Student: The coupling between s orbitals on two lattice sites falls off as 1/R. How can a change of basis make it decay exponentially?

Lecturer: Start with the premises. Take a cubic Bravais lattice with vectors R, reciprocal vectors G, nearest-neighbour distance d and cell volume Ω = 4πw³/3, which defines the Wigner–Seitz radius w. The same letter denotes a vector and its length, and a prime on a sum omits the zero vector. The envelope functions have zero kinetic energy, so they solve Laplace's equation. We normalise the radial solutions as

K_l(r) = (w/r)^(l+1),   J_l(r) = (r/w)^l/[2(2l+1)].

We screen the s channel and leave the higher channels unscreened, so we need K = w/r and J = 1/2. By the mean-value theorem, the average of K over a sphere that is centred on site R and excludes the origin is w/R. Writing this average as −J S_R defines the canonical structure constants:

S_R = −2w/R for R ≠ 0,   S_0 = 0.   (1)

Now choose α > 0 and replace J by J − αK. We seek a superposition Σ_R f_R w/|r − R| whose spherical average near each site R is δ_R0 K − (J − αK)Sᵅ_R. This defines the screened constants Sᵅ_R. By (1) that average is also f_R K − J Σ_R′ S_(R−R′) f_R′. Comparing the coefficients of K and J gives

f_R = δ_R0 + αSᵅ_R,   Sᵅ_R = Σ_R′ S_(R−R′) f_R′.

The Bloch sum S(k) = Σ_R S_R e^(ik·R) turns the convolution into a product, so Sᵅ(k) = S(k)[1 + αSᵅ(k)], or

Sᵅ(k) = S(k)/[1 − αS(k)] = 1/[α²D(k)] − 1/α,   D(k) = 1/α − S(k).   (2)

Student: So far α is an arbitrary number. What does it mean?

Lecturer: The function J_l − α_l K_l vanishes at r = a when

α_l = (a/w)^(2l+1)/[2(2l+1)],   (3)

so for s waves α = a/(2w). Our superposition is the potential of charges proportional to f_R, and its average vanishes on a sphere of radius a around every site except the origin. In the s channel these are grounded hard spheres.

Student: But (2) uses a Bloch sum of 1/R, which does not converge absolutely.

Lecturer: We define it with a damping factor e^(−εR) and let ε → 0. Following Ewald, split 1/R into erfc(ηR)/R + erf(ηR)/R, with any η > 0. The second part has the Fourier transform 4π e^(−k²/4η²)/k² and the value 2η/√π at R = 0. Apply Poisson's summation formula to it and remove the R = 0 term:

S(k) = −2w { Σ′_R e^(ik·R) erfc(ηR)/R + (4π/Ω) Σ_G e^(−(k+G)²/4η²)/(k+G)² − 2η/√π }.   (4)

Squares mean dot products without complex conjugation. Both sums have Gaussian convergence, also for complex k, so S(k) is periodic and is analytic wherever no (k+G)² vanishes.

As k → 0, the G = 0 term gives −8πw/(Ωk²) = −6/(kw)², plus a constant from expanding its Gaussian. Call the sum of all the constants 2α_M, where α_M is the Madelung constant:

α_M = w { 2η/√π + π/(Ωη²) − Σ′_R erfc(ηR)/R − (4π/Ω) Σ′_G e^(−G²/4η²)/G² }.   (5)

Subtract 2α_M from (4) and let η → ∞. The real-space sums vanish, leaving

S(k) = −6/(kw)² + 2α_M − (6/w²) Σ′_G [1/(k+G)² − 1/G²].   (6)

Here G and −G are summed together, so the terms fall as 1/G⁴ and the sum converges. To second order in k the paired bracket is −k²/G⁴ + 4(k·G)²/G⁶ per vector. Cubic symmetry replaces (k·G)² by k²G²/3, which gives

S(k) = −6/(kw)² + 2α_M − c(kw)² + O(k⁴),   c = 2 Σ′_G (Gw)⁻⁴.   (7)

Student: Then S diverges at k = 0. Why should Sᵅ behave any better?

Lecturer: Because it contains 1/D. By (6), S = −6/(kw)² + B(k), with B analytic near the origin. Hence

1/D = (kw)²/[6 + (kw)²(1/α − B)],

which is analytic at k = 0 and vanishes there. By (2), Sᵅ(k = 0) = −1/α is finite. It follows that Σ_R f_R = 0: the induced charges cancel the central one.

Student: You may have traded one singularity for another, because D can vanish.

Lecturer: It can. The values of S(k) at real k form the canonical band, which extends from −∞ to a maximum S_max. If 1/α lies in this band, D vanishes at a real k and Sᵅ(k) is unbounded. An absolutely summable Fourier series is bounded, so Σ_R |Sᵅ_R| then diverges. Localisation therefore requires

1/α > S_max.   (8)

This condition is also sufficient. Under (8), Sᵅ(k) is analytic near every real k. Since it is periodic and the closed Brillouin zone is compact, there is a p > 0 such that it is analytic and bounded by some C for |Im k| ≤ p. In the inverse transform

Sᵅ_R = [Ω/(2π)³] ∫_zone Sᵅ(k) e^(ik·R) d³k,

where we used that Sᵅ(k) is even, shift k by ip along the direction of R. Cauchy's theorem allows the shift, and the boundary contributions cancel by periodicity. The exponential acquires the modulus e^(−pR), so

|Sᵅ_R| ≤ C e^(−pR).   (9)

Student: To check (8) I would have to search the whole zone.

Lecturer: Electrostatics spares you the search. Put charges cos(k·R) on uniformly charged, touching shells of radius d/2. By the shell theorem they interact as point charges, and each has a self-potential of 2/d per unit charge in Gaussian units. Their mean energy per site is therefore a positive multiple of 2/d − S(k)/(2w). Field energy cannot be negative, so

S_max ≤ 4w/d.   (10)

Since 1/α = 2w/a, any hard-sphere radius a < d/2 satisfies (8).

Student: That proves that some decay rate exists. I want its value.

Lecturer: The shift is stopped by a complex zero of D, which is a pole of Sᵅ. When 1/α is large, a zero near real k needs a large S, so it lies near k = 0 or an equivalent point, where (7) applies. Write Δ = 1/α − 2α_M and take Δ > 0. The first two terms of (7) give D = Δ + 6/(kw)², which vanishes at k = iq with

qw = [6/(1/α − 2α_M)]^(1/2).   (11)

To this order (2) becomes

Sᵅ(k) = −1/α + [1 − q²/(k² + q²)]/(α²Δ).

The inverse transform of 1/(k² + q²) over all k is e^(−qR)/(4πR). Using Ωq²/(4π) = 2w/Δ, the pole term gives the tail

−(2w/R) e^(−qR)/(1 − 2αα_M)²,

which returns to (1) as α → 0.

Student: You dropped c(kw)² without showing that qw is small.

Lecturer: Keep it, and D(iq) = 0 becomes

c(qw)⁴ − Δ(qw)² + 6 = 0.

For large Δ the smaller root is (qw)² = (6/Δ)(1 + 6c/Δ² + …). Thus (11) is the leading order for small spheres. If Δ² < 24c, this equation has no real root q, and we locate the zero from the full S(k). The bound (9) holds in either case, since it rests on (8).

Student: Then try it on the fcc lattice of aluminium with α = 0.2143.

Lecturer: Let b be the cube edge, so that Ω = b³/4, d = b/√2 and w = 0.3908 b. With lengths in units of w, no material constant enters. The hard-sphere radius is a = 0.4286 w. We have 1/α = 4.666, while (10) gives S_max ≤ 2.21, so the decay is exponential. The lattice sums give α_M = 1.7917 and c = 0.138. Then Δ = 1.083, and (11) gives qw = 2.35.

Student: But Δ² = 1.17 is below 24c = 3.32. Your own test rejects a pole on the imaginary axis there.

Lecturer: So take k = (2θ/b, 0, 0) and sum (6) along rods parallel to [100]. The reciprocal vectors are (2π/b)(g, h, j), with three integers of equal parity. Label each rod by (h, j), and put m = √(h² + j²), s = (−1)^h and u = cos θ. The identity

Σ_ν 1/[(θ + 2πν)² + y²] = sinh y/[2y(cosh y − cos θ)],

summed over all integers ν, does the sum over g, with y = πm and with θ shifted by π on odd rods. The rod m = 0 follows from the limit y → 0, and its subtracted terms supply the constant π/6 below. With 3b²/(4πw²) = 4w/b,

S = 2α_M − (4w/b) { π/(1 − u) − π/6 + Σ′_(h,j) (sinh πm/m) [1/(cosh πm − su) − 1/(cosh πm − s)] }.   (12)

We evaluate this with the rods up to m² = 26. Solving D = 0 gives u = 1.82 ± 7.76 i. In the upper half of the θ plane these zeros are θ₀ = 1.34 + 2.77 i and its mirror image −θ₀*, so

kw = ±1.05 + 2.17 i.

Student: Another zero could lie closer to the real axis.

Lecturer: Count them. On the circle |u| = 20, the m = √2 terms of D together have modulus at least 1.31, and the remaining terms at most 0.810. Inside it the m = √2 terms have one zero and no pole. By Rouché's theorem D has one more zero than it has poles there. It has one pole, at u = 1, and hence two zeros, the pair we found. Any other zero has |u| > 20, and since |cos θ| ≤ cosh(Im θ), it has |Im θ| > 3.69. Our pair is the nearest.

To see it in real space, let σ_n be the sum of Sᵅ_R over the (100) plane at distance nb/2. Then

σ_n = (1/2π) ∫ Sᵅ e^(inθ) dθ,

taken from −π to π. For n ≥ 1, shifting the contour upward past the pair picks up the residue contribution

−(2/α²) Im[e^(inθ₀)/(dD/dθ)],

with the derivative taken at θ₀. The integral and this contribution compare as follows.

n = 1: integral −1.88, pole pair −1.86
n = 2: integral −0.0967, pole pair −0.0966
n = 3: integral 0.00455, pole pair 0.00455
n = 4: integral 5.07 × 10⁻⁴, pole pair 5.07 × 10⁻⁴

The sign changes between the second and third planes because the poles have a real part. Their imaginary part makes the envelope fall by a factor of 16.0 per plane. Along [100] the plane sums therefore decay at the rate 2.17/w, against the leading-order value q = 2.35/w from (11).

The leading-order rate (11) and the rate obtained by keeping c(kw)², plotted against the hard-sphere radius for the fcc lattice, agree for small spheres and separate as the spheres grow. Beyond a = 0.370 w, where Δ² = 24c, the roots q of the quartic are complex, and their real part, which is plotted there, falls while (11) keeps rising. The point is the rate from the full S(k) along [100] at our radius a = 0.4286 w, and it lies below both approximations.

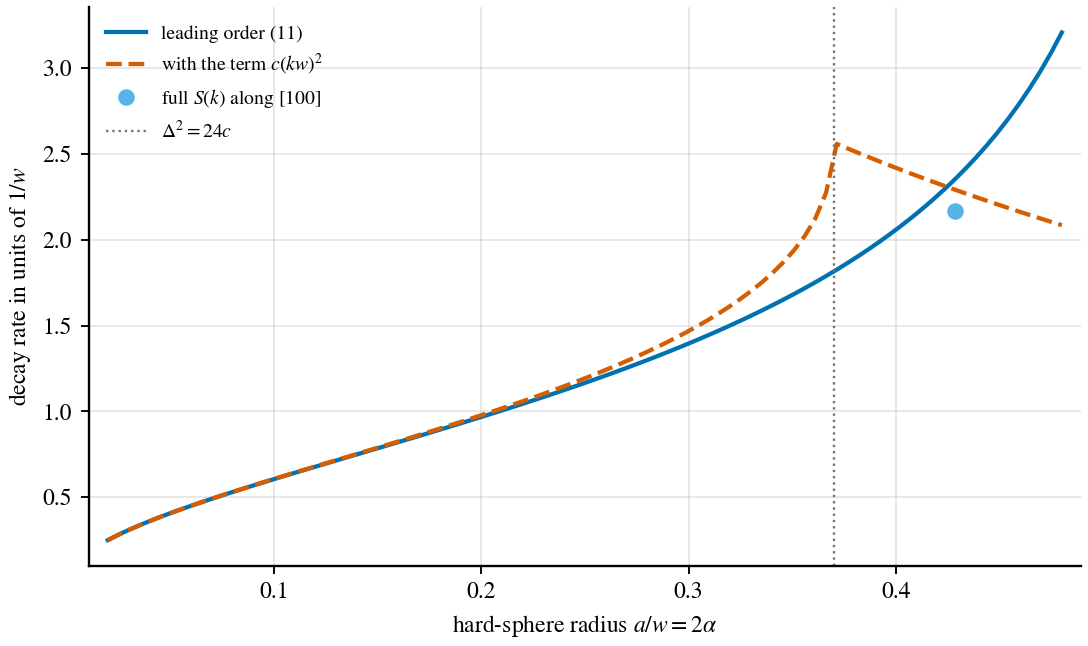

